# Lindemann curve as an upper bound on strong-collision fall-off

The strong-collision rate constant of a thermal dissociation never exceeds the Lindemann curve built from its own two pressure limits. The proof is one use of Jensen's inequality, with weights that must sum to 1. This page shows what happens when they do not, then repairs the proof and puts numbers to a model of NF₃ dissociating in N₂.

## Premises and notation

- $f(E)$ is the thermal energy distribution of the reactant, with $\int_0^\infty f\,dE=1$ and $f>0$ for $E>0$.
- $k(E)$ is the microcanonical rate. It is zero below the threshold $E_0>0$ and positive above it.
- $\omega=k_c[\mathrm M]$ is the collision frequency, with $k_c$ independent of energy.
- Every collision is strong: it returns the molecule to the distribution $f(E)$.
- The population at each energy above threshold is steady.

Let $n(E)$ be the population density per reactant molecule. Above threshold, gain balances loss: $\omega f=(\omega+k)\,n$. The rate constant, in $\mathrm{s^{-1}}$, is therefore

$$k_{\rm uni}=\int_{E_0}^\infty k\,n\,dE=\int_{E_0}^\infty \frac{\omega\,k(E)}{\omega+k(E)}\,f(E)\,dE .$$

Define the thermal fraction above threshold and the high-pressure limit, taken to be finite:

$$B=\int_{E_0}^\infty f\,dE<1,\qquad k_\infty=\int_{E_0}^\infty k f\,dE .$$

For $\omega\to0$ the ratio $k_{\rm uni}/\omega$ tends to $B$, so the low-pressure limit is $k_0[\mathrm M]=\omega B$.

## ❌ Wrong attempt: do not use its result

**This derivation contains an error, and its final inequality is false.**

Since $\omega k/(\omega+k)=\omega-\omega^2/(\omega+k)$,

$$k_{\rm uni}=\omega B-\omega^2\int_{E_0}^\infty\frac{f}{\omega+k}\,dE. \tag{1}$$

The function $1/(\omega+k)$ is convex in $k$. Jensen's inequality puts the average of a convex function at or above the function of the average:

$$\int_{E_0}^\infty\frac{f}{\omega+k}\,dE\;\ge\;\frac{1}{\omega+\int_{E_0}^\infty kf\,dE}=\frac1{\omega+k_\infty}. \tag{2}$$

Inserting (2) in (1) gives the "upper bound"

$$k_{\rm uni}\le W,\qquad W=\omega B-\frac{\omega^2}{\omega+k_\infty}. \tag{3}$$

## The symptom

Rewrite the result as

$$W=-(1-B)\,\omega+\frac{\omega k_\infty}{\omega+k_\infty}.$$

The last term is smaller than $k_\infty$. Hence $W$ is negative whenever $(1-B)\,\omega\ge k_\infty$, and it tends to $-\infty$ as the pressure rises. A positive rate constant cannot lie below a negative number.

The low-pressure limit does not reveal the fault. At fixed $k_\infty>0$, $W/\omega\to B$ as $\omega\to0$, which is the correct limit. The high-pressure end has to be checked too.

## The faulty line

Line (2) is at fault. Jensen's inequality concerns averages, and an average needs weights of total 1. Above threshold the weights $f\,dE$ add up to $B$.

A constant rate $k(E)=\kappa$ makes this plain. The left side of (2) is then $B/(\omega+\kappa)$ and the right side is $1/(\omega+B\kappa)$. Since $B<1$, the left side is the smaller one, and (2) fails.

## The mended derivation

Normalise the population above threshold:

$$\langle X\rangle=\frac1B\int_{E_0}^\infty X(E)\,f(E)\,dE,\qquad \bar k=\langle k\rangle=\frac{k_\infty}{B}.$$

Equation (1) becomes $k_{\rm uni}=\omega B-\omega^2B\,\langle 1/(\omega+k)\rangle$. Instead of quoting Jensen's inequality, use an identity that contains it:

$$\frac1{\omega+k}=\frac1{\omega+\bar k}-\frac{k-\bar k}{(\omega+\bar k)^2}+\frac{(k-\bar k)^2}{(\omega+\bar k)^2(\omega+k)} .$$

To check it, multiply through by $(\omega+\bar k)^2(\omega+k)$. On averaging, the middle term vanishes because $\langle k-\bar k\rangle=0$. The first term contributes

$$\omega B-\frac{\omega^2B}{\omega+k_\infty/B}=\frac{\omega B\,k_\infty}{\omega B+k_\infty}.$$

With $\omega B=k_0[\mathrm M]$, the result is

$$k_{\rm uni}=k_{\rm L}-\frac{\omega^2B}{(\omega+\bar k)^2}\left\langle\frac{(k-\bar k)^2}{\omega+k}\right\rangle,\qquad k_{\rm L}=\frac{k_0[\mathrm M]\,k_\infty}{k_0[\mathrm M]+k_\infty}. \tag{4}$$

The subtracted term cannot be negative, so

$$\boxed{\,k_{\rm uni}\le \frac{k_0[\mathrm M]\,k_\infty}{k_0[\mathrm M]+k_\infty}\,}$$

At finite, nonzero pressure, equality requires $k(E)=\bar k$ at all energies above threshold, apart from a set of zero measure. A spread in $k(E)$ pulls the fall-off curve below the Lindemann curve.

## Size of the error: NF₃ in N₂

The conditions are 1300 K and 10 atm. The reactant is dilute and the gas ideal, so $[\mathrm M]=p/(k_{\rm B}T)$ is the N₂ density, 5.65 × 10¹⁹ cm⁻³. The molecule is a model with these assumed parameters:

- six classical harmonic oscillators
- threshold $E_0$ = 2.5 eV
- frequency factor $A$ = 10¹⁴ s⁻¹
- collision rate coefficient $k_c$ = 4 × 10⁻¹⁰ cm³ s⁻¹

For six classical oscillators, take

$$f(E)=\frac{E^5e^{-E/k_{\rm B}T}}{5!\,(k_{\rm B}T)^6},\qquad k(E)=A\left(1-\frac{E_0}{E}\right)^5\quad(E>E_0).$$

With $x_0=E_0/(k_{\rm B}T)$ and $y=(E-E_0)/(k_{\rm B}T)$, the integrals become

$$B=e^{-x_0}\sum_{j=0}^{5}\frac{x_0^j}{j!},\qquad k_\infty=Ae^{-x_0},$$

$$k_{\rm uni}=\frac{k_\infty}{5!}\int_0^\infty\frac{y^5e^{-y}\,dy}{1+(A/\omega)\,[y/(x_0+y)]^5}.$$

Here $x_0$ = 22.3 and $B$ = 1.19 × 10⁻⁵. The rates are:

| Quantity | Value in s⁻¹ |
|---|---|
| Collision frequency $\omega$ | 2.26 × 10¹⁰ |
| Low-pressure limit $k_0[\mathrm M]=\omega B$ | 2.69 × 10⁵ |
| High-pressure limit $k_\infty$ | 2.03 × 10⁴ |
| Strong-collision $k_{\rm uni}$ | 9070 |
| Correct bound $k_{\rm L}$ | 1.89 × 10⁴ |
| Wrong "bound" $W$ | −2.26 × 10¹⁰ |

The correct bound is 2.08 times $k_{\rm uni}$. The wrong one is negative. Subtracting the two bounds gives the error in closed form:

$$k_{\rm L}-W=\frac{\omega^2(1-B)\,[\omega B+(1+B)k_\infty]}{(\omega+k_\infty)(\omega B+k_\infty)} .$$

In the model this is 2.26 × 10¹⁰ s⁻¹, or 1.19 × 10⁶ times the correct bound. The expression is positive for every $B<1$, so $W$ lies below $k_{\rm L}$ at every nonzero pressure. A constant $k(E)$ reaches $k_{\rm L}$ and so violates (3) every time.

Dropping the subtracted term in (4) turns $k_{\rm uni}$ into the correct bound $k_{\rm L}$; both are plotted against pressure for the NF₃ model, with the temperature held at 1300 K and $E_0$, $A$ and $k_c$ as above. The strong-collision curve stays below the Lindemann curve over the whole range shown, and both approach $k_\infty$ at high pressure.

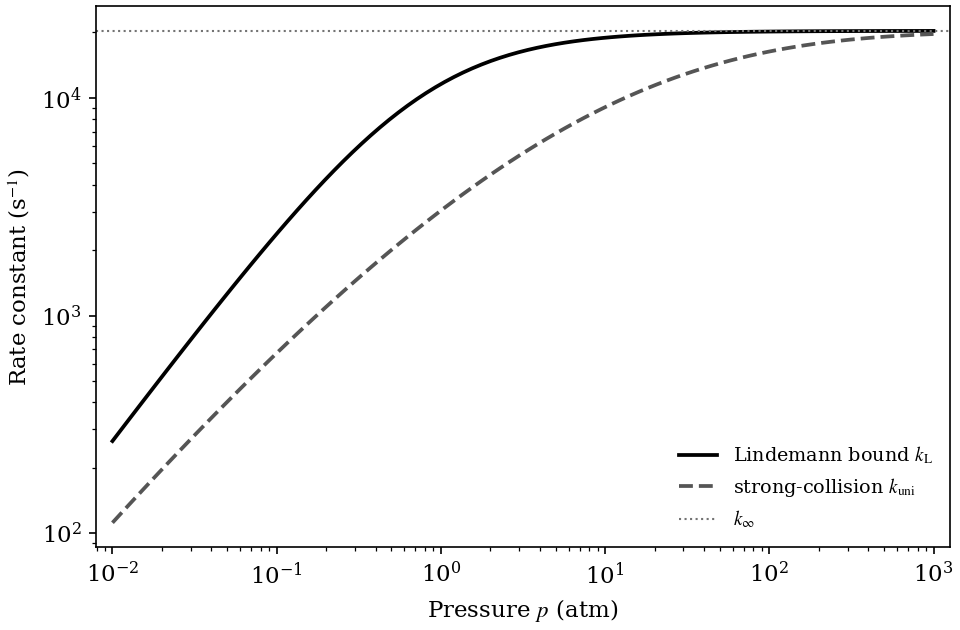

## The same slip in a quieter form

Apply Jensen's inequality to the concave function $\omega k/(\omega+k)$, again with the bare weights $f\,dE$ above threshold. The outcome is

$$k_{\rm uni}\le\frac{\omega k_\infty}{\omega+k_\infty}.$$

This inequality is true: $xk_\infty/(x+k_\infty)$ increases with $x$, and $\omega>\omega B$, so the right side exceeds $k_{\rm L}$. In the model it is 1.08 times $k_{\rm L}$. No sign gives the slip away here, but two checks do:

1. **Low pressure.** The right side tends to $\omega$, whereas $k_{\rm uni}$ tends to $\omega B$.
2. **Constant $k(E)$.** The two sides should coincide, but the right side stays larger.

Both checks are met once the weights are divided by $B$.